# Off-diagonal element from the level scan

Hi Nirmala,

For the symmetric two-component Hamiltonian, use $|h_{12}|\approx 14$ Ry. You can get it from the energy scan alone, without the matrix printout.

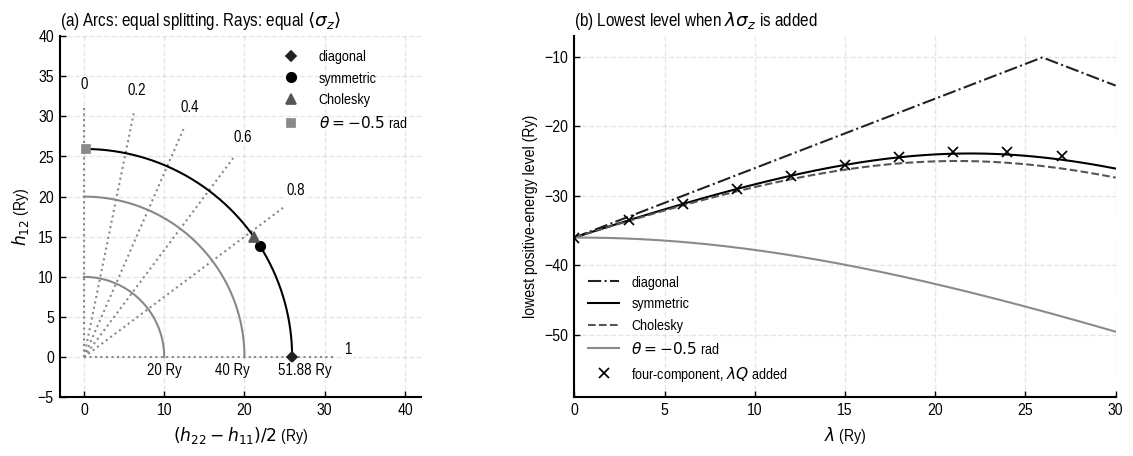

In panel (b), $\lambda\sigma_z$ is added to each fixed 2×2 matrix $h$, with $\sigma_z=\mathrm{diag}(1,-1)$. This raises $h_{11}$ and lowers $h_{22}$ by the same amount, so the lower level is

$$E(\lambda)=m-\sqrt{(d-\lambda)^2+h_{12}^2},\qquad d=\frac{h_{22}-h_{11}}{2},$$

where $m$ is the mean of the diagonal elements. The curve peaks where the two diagonal elements have become equal. There $\lambda=d$, and the level lies exactly $|h_{12}|$ below $m$.

The dash-dotted curve supplies $m$. Its matrix has no off-diagonal element, so its sharp top sits at the mean itself, about −10 Ry. All four matrices share this mean, because they differ only by a rotation. The solid black curve tops out near −24 Ry, hence

$$|h_{12}|\approx -10-(-24)=14\ \text{Ry}.$$

Now drop from that same maximum to the $\lambda$ axis. The value you find there is $d$, and it should match the horizontal position of the black circle in panel (a), whose height is the 14 Ry you already have. So the summit of an energy curve and a point in the plane of matrix elements carry the same two numbers.

You can also test your reading within panel (b). At $\lambda=0$ all the curves start at about −36 Ry, which is 26 Ry below the mean. Your $d$ and the 14 Ry must therefore satisfy $\sqrt{d^2+14^2}\approx 26$ Ry. That is the black arc in panel (a), obtained from energies only.

Two things to watch when you use this:

- The scan gives the size of $h_{12}$, not its sign, since only its square enters. The positive sign comes from panel (a).
- Fit the solid curve, not the crosses. For the crosses, $\lambda Q$ with $Q=\mathrm{diag}(\sigma_z,\sigma_z)$ was added to the four-component Dirac matrix, so the decoupled 2×2 block no longer changes simply by $\lambda\sigma_z$. They are the right reference for the physical response to $Q$, but their maximum doesn't give $d$ and $h_{12}$ by this formula.

The numbers belong to a small model with the speed of light set far below its real value to make the differences visible, so please don't carry the 14 Ry over to an actual atom. The read-off itself works for any real symmetric 2×2 Hamiltonian, provided the scan reaches the maximum.

Best,
Tomás